# The second virial coefficient of the Lieb–Liniger gas

## Model and conventions

The Lieb–Liniger gas consists of identical spinless bosons of mass $m$ that move along a line and interact on contact. With positions $y_i$ on a ring of circumference $L$, its Hamiltonian is

$$H=-\frac{\hbar^2}{2m}\sum_i\frac{\partial^2}{\partial y_i^2}+g\sum_{i<j}\delta(y_i-y_j),\qquad g=\frac{\hbar^2c}{m}.$$

The coupling $c$ is an inverse length, positive for repulsion and negative for attraction. The gas is in equilibrium at temperature $T$, and $\beta=1/k_BT$. The thermal wavelength $\lambda$ and the dimensionless coupling $x$ are defined by

$$\lambda=\sqrt{\frac{2\pi\hbar^2}{mk_BT}},\qquad x=\frac{c\lambda}{\sqrt{8\pi}}.$$

In one dimension the density $n$ is a number per length and the pressure $P$ is a force. The virial expansion

$$\frac{P}{k_BT}=n+B_2n^2+\dots$$

defines the second virial coefficient $B_2$, which is a length. A negative $B_2$ lowers the pressure below the classical value $nk_BT$.

We treat such expansions as formal power series and calculate each coefficient in the limit $L\to\infty$ at fixed $T$ and $c$. Pressures quoted below belong to the model that stops at order $n^2$. That model keeps single atoms and pairs and omits clusters of three or more atoms.

## Problem 1. Reduce the gas to two particles

Express $B_2$ through the partition functions $Z_1$ and $Z_2$ of one and two particles. Evaluate it for free bosons and for free spinless fermions.

**Solution.** Let $\mu$ be the chemical potential and $z=e^{\beta\mu}$ the fugacity. The grand partition function is $\Xi=1+zZ_1+z^2Z_2+\dots$, so

$$\beta PL=\ln\Xi=zZ_1+z^2\left(Z_2-\tfrac12Z_1^2\right)+\dots$$

A single particle has wave numbers $p$ spaced by $2\pi/L$ and Boltzmann weight $e^{-\beta\hbar^2p^2/2m}=e^{-\lambda^2p^2/4\pi}$. For a long ring,

$$Z_1=\frac{L}{2\pi}\int_{-\infty}^{\infty}e^{-\lambda^2p^2/4\pi}\,dp=\frac{L}{\lambda}.$$

The pressure series becomes

$$\beta P\lambda=z+b_2z^2+\dots,\qquad b_2=\frac{\lambda}{L}\left(Z_2-\tfrac12Z_1^2\right).\tag{1}$$

The density follows from $n=z\,\partial(\beta P)/\partial z$, which gives $n\lambda=z+2b_2z^2+\dots$ Inverting this series yields $z=n\lambda-2b_2(n\lambda)^2+\dots$ Substitution into (1) gives $\beta P=n-b_2\lambda n^2+\dots$, and hence

$$B_2=-\lambda b_2.\tag{2}$$

For free particles, $Z_1^2/2$ counts each pair of different orbitals once and each doubly occupied orbital with weight one half. Bosons need weight one for double occupation, and fermions need weight zero. The doubly occupied orbitals sum to $Z_1$ evaluated at $2\beta$, which is $L/(\sqrt2\lambda)$. Therefore

$$Z_2^{\text{free}}=\tfrac12Z_1^2\pm\frac{L}{2^{3/2}\lambda},$$

with the upper sign for bosons. Free bosons have $B_2=-\lambda/2^{3/2}$, and free spinless fermions have $B_2=+\lambda/2^{3/2}$.

## Problem 2. Separate the centre of mass

Show that the interaction enters $b_2$ through a one-particle problem in the relative coordinate, and find the boundary conditions of that problem.

**Solution.** Put $Y=(y_1+y_2)/2$ and $r=y_1-y_2$. The total mass is $2m$ and the reduced mass is $m/2$. The eigenfunctions are $e^{iKY}\varphi(r)$, with energy $\hbar^2K^2/4m+\hbar^2k^2/m$, where

$$-\varphi''+c\,\delta(r)\,\varphi=k^2\varphi.\tag{3}$$

Exchanging the particles reverses $r$, so Bose symmetry requires $\varphi$ to be even.

Carrying both particles once around the ring must leave the wave function unchanged. This gives $K=2\pi l/L$ with integer $l$. Carrying particle 1 alone around the ring shifts $Y$ by $L/2$ and $r$ by $L$, so $\varphi(r+L)=(-1)^l\varphi(r)$. An even function with this property is symmetric about $R=L/2$ for even $l$ and antisymmetric about it for odd $l$. There are thus two sectors:

$$\varphi'(R)=0\quad(l\text{ even}),\qquad\varphi(R)=0\quad(l\text{ odd}).$$

In each sector, define the change that the interaction makes in the sum over relative levels:

$$\Delta=\sum_{\text{levels at }c}e^{-\lambda^2k^2/2\pi}-\sum_{\text{levels at }c=0}e^{-\lambda^2k^2/2\pi}.$$

A bound level enters with negative $k^2$. Problem 4 shows that both sectors give the same $\Delta$ as $L\to\infty$. The sum over the centre-of-mass motion then factors out and equals

$$\frac{L}{2\pi}\int_{-\infty}^{\infty}e^{-\lambda^2K^2/8\pi}\,dK=\frac{\sqrt2\,L}{\lambda}.$$

The interaction therefore adds $\sqrt2\,L\Delta/\lambda$ to $Z_2$. With the free Bose term of Problem 1,

$$b_2=2^{-3/2}+\sqrt2\,\Delta.\tag{4}$$

## Problem 3. Find the phase shift and the dimer

Solve (3) for even functions on the infinite line, at positive and at negative energy.

**Solution.** Integrating (3) across $r=0$ shows that the slope jumps by $c\varphi(0)$. The slopes of an even function on the two sides are opposite, so

$$\varphi'(0^+)=\frac c2\,\varphi(0).\tag{5}$$

Away from the origin the motion is free. At positive energy write $\varphi=\cos(k|r|+\eta)$ with $k>0$, which defines the even-channel phase shift $\eta$. Condition (5) reads $-k\sin\eta=(c/2)\cos\eta$. We choose the branch that vanishes at large $k$:

$$\eta(k)=-\arctan\frac{c}{2k},\qquad\eta'(k)=\frac{c/2}{k^2+c^2/4}.\tag{6}$$

As $k\to0$, the phase shift tends to $-\pi/2$ for repulsion and to $+\pi/2$ for attraction.

At negative energy the normalizable solution is $\varphi\propto e^{-\kappa|r|}$ with $\kappa>0$. Condition (5) gives $\kappa=-c/2$. There is one bound state for $c<0$, called the dimer, and none for $c>0$. Its binding energy $E_b=\hbar^2\kappa^2/m$ satisfies

$$E_b=\frac{\hbar^2c^2}{4m},\qquad\beta E_b=x^2.\tag{7}$$

The probability density of the separation is $(|c|/2)\,e^{-|c||r|}$, so the mean distance between the two atoms of a dimer is $1/|c|$.

## Problem 4. Count the levels

Express $\Delta$ through the phase shift for $c\neq0$. Keep the contribution of the lower end of the continuum, $k=0$.

**Solution.** Introduce the counting function

$$u(k)=\frac{kR+\eta(k)}{\pi}.$$

The boundary conditions of Problem 2 require an integer $u$ for even $l$ and a half-odd-integer $u$ for odd $l$. Take $R>2/|c|$. Since $|\eta'|\le2/|c|$, the function $u$ then rises monotonically from its starting value $u_0=\eta(0^+)/\pi$, and each allowed value above $u_0$ gives one level.

The point $k=0$ needs a separate check. The zero-energy solution of (3) is $\varphi=1+c|r|/2$. For $c\ne0$ and $R>2/|c|$ it meets neither boundary condition. For $c=0$ it is a constant and is a level of the even sector.

Let $a$ be the distance in $u$ from $u_0$ to the first level of non-negative energy. The six cases are:

| Sector | Coupling | $u_0$ | First level | $a$ |
|---|---|---|---|---|
| $l$ even | $c=0$ | 0 | 0 | 0 |
| $l$ even | $c>0$ | −1/2 | 0 | 1/2 |
| $l$ even | $c<0$ | 1/2 | 1 | 1/2 |
| $l$ odd | $c=0$ | 0 | 1/2 | 1/2 |
| $l$ odd | $c>0$ | −1/2 | 1/2 | 1 |
| $l$ odd | $c<0$ | 1/2 | 3/2 | 1 |

Regard the Boltzmann weight $F=e^{-\lambda^2k^2/2\pi}$ as a function of $u$. The Euler–Maclaurin formula for a smooth, decaying function gives

$$\sum_{j=0}^{\infty}F(u_0+a+j)=\int_{u_0}^{\infty}F\,du+\left(\tfrac12-a\right)F(u_0)+\dots$$

The remaining terms contain derivatives of $F$ with respect to $u$. Each derivative brings a factor $dk/du=\pi/(R+\eta')$, so these terms vanish as $R\to\infty$.

Three contributions survive when the free sum is subtracted:

1. In the integral, $du=(R+\eta')\,dk/\pi$. The part proportional to $R$ cancels against the free gas, and the part with $\eta'$ remains.
2. In both sectors the table shows that the interaction raises $a$ by one half, for either sign of $c$. Since $F(u_0)=1$, the end term changes by $-1/2$.
3. For $c<0$ each sector has one bound level, given by $\kappa\tanh\kappa R=|c|/2$ for even $l$ and $\kappa\coth\kappa R=|c|/2$ for odd $l$. Both roots tend to $|c|/2$, so by (7) the level adds $e^{x^2}$.

Both sectors therefore give

$$\Delta=\Theta(-c)\,e^{x^2}-\frac12+J,\qquad J=\frac1\pi\int_0^\infty\eta'(k)\,e^{-\lambda^2k^2/2\pi}\,dk,\tag{8}$$

where the step function $\Theta(-c)$ is one for attraction and zero for repulsion.

## Problem 5. Obtain the closed form

Evaluate $J$ and show that one formula gives $B_2$ for both signs of $c$. Use the complementary error function and its scaled form,

$$\operatorname{erfc}x=\frac{2}{\sqrt\pi}\int_x^\infty e^{-s^2}ds,\qquad w(x)=e^{x^2}\operatorname{erfc}x.$$

**Solution.** Insert (6) into (8) and substitute $k=|c|s/2$:

$$J=\frac{\operatorname{sgn}c}{\pi}\int_0^\infty\frac{e^{-x^2s^2}}{1+s^2}\,ds.$$

Take $x>0$ first and define $G(x)=e^{-x^2}J$. Differentiation under the integral removes the denominator:

$$G'(x)=-\frac{2x}{\pi}\int_0^\infty e^{-x^2(1+s^2)}\,ds=-\frac{e^{-x^2}}{\sqrt\pi}.$$

Since $G$ vanishes at infinity, $G=\tfrac12\operatorname{erfc}x$. The integral $J$ is odd in $c$, so for either sign

$$J=\tfrac12\operatorname{sgn}(c)\,w(|x|).$$

For repulsion, (8) gives $\Delta=[w(x)-1]/2$ directly. For attraction it gives $\Delta=e^{x^2}-[w(|x|)+1]/2$. The identity $\operatorname{erfc}(-s)=2-\operatorname{erfc}s$ implies

$$w(x)=2e^{x^2}-w(|x|)\qquad(x<0),\tag{9}$$

so the attractive case also reduces to $\Delta=[w(x)-1]/2$. This expression vanishes at $x=0$, as the definition of $\Delta$ requires. Equations (2) and (4) now give the result for every real $c$:

$$\boxed{B_2=\frac{\lambda}{2^{3/2}}\left[1-2e^{x^2}\operatorname{erfc}x\right],\qquad x=\frac{c\lambda}{\sqrt{8\pi}}.}\tag{10}$$

For attraction, $x$ is inserted with its negative sign, and the dimer is then included.

## Problem 6. Connect the Bose and Fermi values

Show that $B_2$ rises monotonically with $c$ at fixed temperature. Find its behaviour at weak coupling and at strong repulsion, and locate its zero.

**Solution.** Shifting the integration variable in the definition of erfc by $x$ gives

$$w(x)=\frac{2}{\sqrt\pi}\int_0^\infty e^{-t^2-2xt}\,dt.\tag{11}$$

The integrand is positive and decreases with $x$ at every $t>0$. Thus $w$ is positive and strictly decreasing, and $B_2$ is strictly increasing.

For small $|x|$, expanding $e^{-2xt}$ gives $w=1-2x/\sqrt\pi+x^2+\dots$ Using $c\lambda^2/2\pi=g/k_BT$, we find

$$B_2=-\frac{\lambda}{2^{3/2}}+\frac{g}{k_BT}-\frac{\lambda x^2}{\sqrt2}+\dots\tag{12}$$

The first term is the free Bose value. The series is the same on both sides of $c=0$, so $B_2$ passes smoothly through the coupling at which the dimer appears.

For large positive $x$, substitute $t=v/2x$ in (11). The factor $e^{-v^2/4x^2}$ tends to one, which leaves $w\simeq1/(\sqrt\pi x)$ and

$$B_2\simeq\frac{\lambda}{2^{3/2}}-\frac2c.$$

As $c\to\infty$, the bosons acquire the second virial coefficient of free spinless fermions.

Between the two limits $B_2$ has one zero, where $w=1/2$. Solving this equation numerically gives $x_0=$ 0.769. For $0<x<x_0$ the coefficient is negative although the force is repulsive, because the Bose term outweighs the interaction term.

Compared with the first two terms of (12), the exact coefficient (10) is lower for both signs of the coupling, and the two agree only near $x=0$. The plot shows both against $x$ at fixed temperature, in units of $\lambda/2^{3/2}$, so that free bosons lie at $-1$ and free spinless fermions at $+1$. The exact curve falls steeply on the attractive side, passes smoothly through the Bose value, changes sign at $x_0=$ 0.769 and then rises slowly toward the Fermi value.

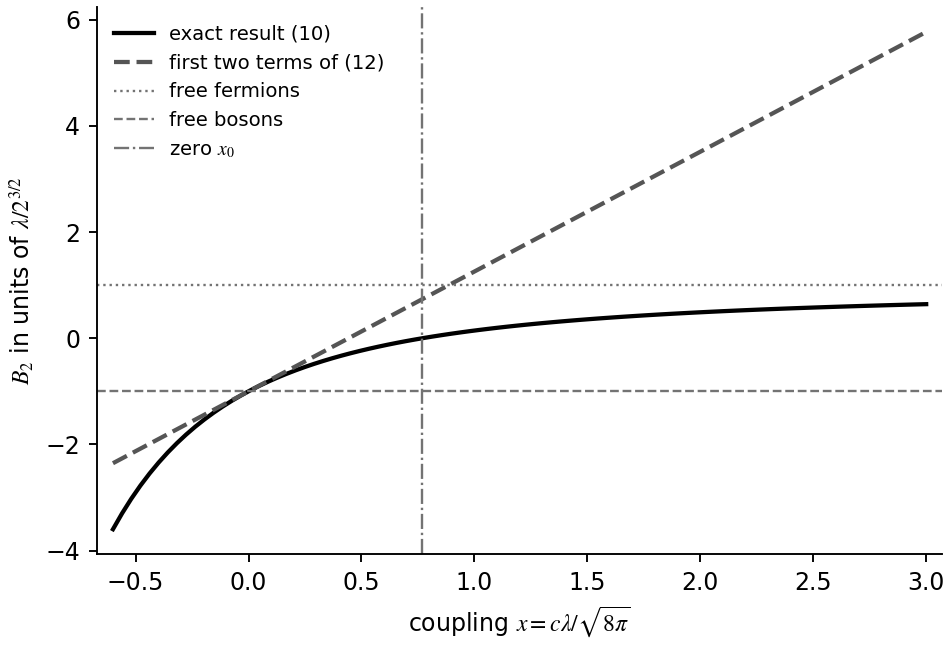

## Problem 7. Check against the Yang–Yang equation

For $c>0$ and $L\to\infty$, the equilibrium pressure of the gas follows from a function $\varepsilon(p)$ that solves the Yang–Yang equation:

$$\varepsilon(p)=\frac{\hbar^2p^2}{2m}-\mu-\frac{k_BT}{\pi}\int_{-\infty}^{\infty}\frac{c\,\ln\left(1+e^{-\beta\varepsilon(q)}\right)}{c^2+(p-q)^2}\,dq,$$

$$\beta P=\frac{1}{2\pi}\int_{-\infty}^{\infty}\ln\left(1+e^{-\beta\varepsilon(p)}\right)dp.$$

Take these equations as given, expand them to order $z^2$, and recover (10).

**Solution.** Write $f(p)=e^{-\lambda^2p^2/4\pi}$. To first order, $e^{-\beta\varepsilon}=zf$. Inserting this into the integral gives the next order:

$$e^{-\beta\varepsilon(p)}=zf(p)\left[1+\frac z\pi\int\frac{c\,f(q)}{c^2+(p-q)^2}\,dq\right]+\dots$$

Expand the logarithm in the pressure to second order and compare with (1):

$$b_2=\frac{\lambda}{2\pi^2}\iint\frac{c\,f(p)f(q)}{c^2+(p-q)^2}\,dp\,dq-\frac{\lambda}{4\pi}\int f(p)^2\,dp.$$

The last term, with its sign, is $-2^{-3/2}$. In the double integral use $K=p+q$ and $k=(p-q)/2$, a change of variables with unit Jacobian. The product of weights becomes $e^{-\lambda^2K^2/8\pi}e^{-\lambda^2k^2/2\pi}$, and the kernel becomes $c/(c^2+4k^2)=\eta'(k)/2$.

The integral over $K$ gives $2\sqrt2\,\pi/\lambda$. The integral over all $k$ gives $\pi J$. Hence

$$b_2=\sqrt2\,J-2^{-3/2}=2^{-3/2}\,[2w(x)-1],$$

and $B_2=-\lambda b_2$ reproduces (10). In the level count of Problem 4, it is the end term $-1/2$ that converts the free Bose constant $+2^{-3/2}$ into the constant $-2^{-3/2}$ found here.

## Problem 8. Isolate the dimer

For $c<0$, split $B_2$ into a dimer part and a part from the unbound states. Compare the result with an ideal classical mixture of atoms and dimers.

**Solution.** Insert (9) into (10):

$$B_2=B_d+B_u,\qquad B_d=-\sqrt2\,\lambda\,e^{x^2},\qquad B_u=\frac{\lambda}{2^{3/2}}\left[1+2w(|x|)\right].\tag{13}$$

The term $B_d$ comes from the bound level in (8). The term $B_u$ collects the free Bose term, the end term and the phase-shift integral, and it is positive.

In the ideal mixture, a dimer has mass $2m$, thermal wavelength $\lambda/\sqrt2$, internal energy $-E_b$ and chemical potential $2\mu$. With $z=n\lambda$ to leading order, the dimer density obeys the law of mass action

$$n_d=\frac{\sqrt2}{\lambda}\,z^2e^{\beta E_b}=\sqrt2\,\lambda\,e^{x^2}n^2=|B_d|\,n^2.\tag{14}$$

Each dimer replaces two particles by one, so the mixture has $\beta P=n-n_d$. Its second virial coefficient is $B_d$: the mixture accounts for the bound level and omits $B_u$.

The factor by which the mixture overstates the magnitude of $B_2$ is

$$\frac{B_d}{B_2}=\frac{1}{1-\theta},\qquad\theta=\frac{B_u}{|B_d|}=\frac{1+2w(|x|)}{4e^{x^2}}.\tag{15}$$

As $|x|$ grows, the numerator of $\theta$ falls and its denominator rises. Thus $\theta$ decreases monotonically from $3/4$ to zero, and $B_d/B_2$ decreases from 4 to 1. In the limit $c\to0^-$, the dimer contributes $-4$ and the unbound states $+3$ in units of $\lambda/2^{3/2}$. Their sum is the free Bose value.

## Problem 9. Apply the result to weakly attracting lithium-7

A lithium-7 atom contains three protons, four neutrons and three electrons. This is an even number of fermions, so the atom is a boson. Take its mass as 7.016 amu.

Consider a model gas of these atoms, all in one internal state and restricted to motion along a line, with an assumed coupling $c=$ −1 µm⁻¹. All numbers below are results of this model. Call the attraction weak when $-1<x<0$, which by (7) means $E_b<k_BT$.

(a) Find the binding energy and size of the dimer.

(b) At $T=$ 200 nK and $n=$ 0.01 µm⁻¹, find $B_2$ and the change in pressure.

(c) Find the dimer content, and compare $B_2$ with the ideal mixture and with the first two terms of (12).

**Solution.** (a) Equation (7) gives $E_b/k_B=$ 17.3 nK. The mean distance between the atoms of a dimer is $1/|c|=$ 1 µm.

(b) The thermal wavelength is $\lambda=$ 1.47 µm, so $n\lambda=$ 0.0147 and $x=$ −0.294. The attraction is weak. With $w(x)=$ 1.442, equation (10) gives

$B_2=$ −0.981 µm.

To order $n^2$, the relative pressure change is $P/(nk_BT)-1=nB_2$. The pressure lies 0.981 % below the classical value. Free bosons at the same temperature have $B_2=$ −0.521 µm and a reduction of 0.521 %. The attraction multiplies the reduction by 1.88.

(c) Equation (13) gives $B_d=$ −2.27 µm and $B_u=$ 1.29 µm. By (14), the fraction of atoms bound in dimers is, to leading order in density, $2n_d/n=$ 4.54 %.

The ideal mixture would give a pressure reduction of 2.27 %, which is 2.32 times the reduction from (10). The unbound states cancel 56.8 % of the dimer term.

For the weak-coupling series, $g/k_BT=$ −0.346 µm. The first two terms of (12) sum to −0.867 µm, which falls short of the magnitude of $B_2$ by 11.7 %.

## Problem 10. Cool the lithium gas

Keep the coupling of Problem 9 and follow $B_2$ as the temperature falls. Below what temperature does the ideal mixture reproduce $B_2$ to within 10 %?

**Solution.** At fixed $c$, both $\lambda$ and $|x|$ grow as $T^{-1/2}$. Equations (10) and (13) give:

| $T$ (nK) | $x$ | $B_d$ (µm) | $B_u$ (µm) | $B_2$ (µm) | $B_d/B_2$ |
|---|---|---|---|---|---|
| 800 | −0.147 | −1.06 | 0.705 | −0.360 | 2.96 |
| 200 | −0.294 | −2.27 | 1.29 | −0.981 | 2.32 |
| 50 | −0.588 | −5.89 | 2.24 | −3.65 | 1.61 |
| 5 | −1.86 | −418 | 5.08 | −413 | 1.01 |

The first three rows lie in the range of weak attraction. In the last row the binding energy exceeds $k_BT$.

By Problem 8, the ratio $B_d/B_2$ decreases monotonically with $|x|$, so it passes through 1.10 once. Solving (15) for this point gives $|x|=$ 1.25. By (7), the corresponding temperature is $T=E_b/(k_Bx^2)=$ 11.1 nK. Below it the ideal mixture meets the tolerance.

The range of weak attraction is $T>E_b/k_B=$ 17.3 nK, which lies above this temperature. Throughout that range, the dimer term taken alone overstates the magnitude of $B_2$ by a factor between 1.21 and 4. To meet the tolerance, the virial coefficient of the weakly attracting lithium-7 model must include the unbound states together with the dimer, as (10) does.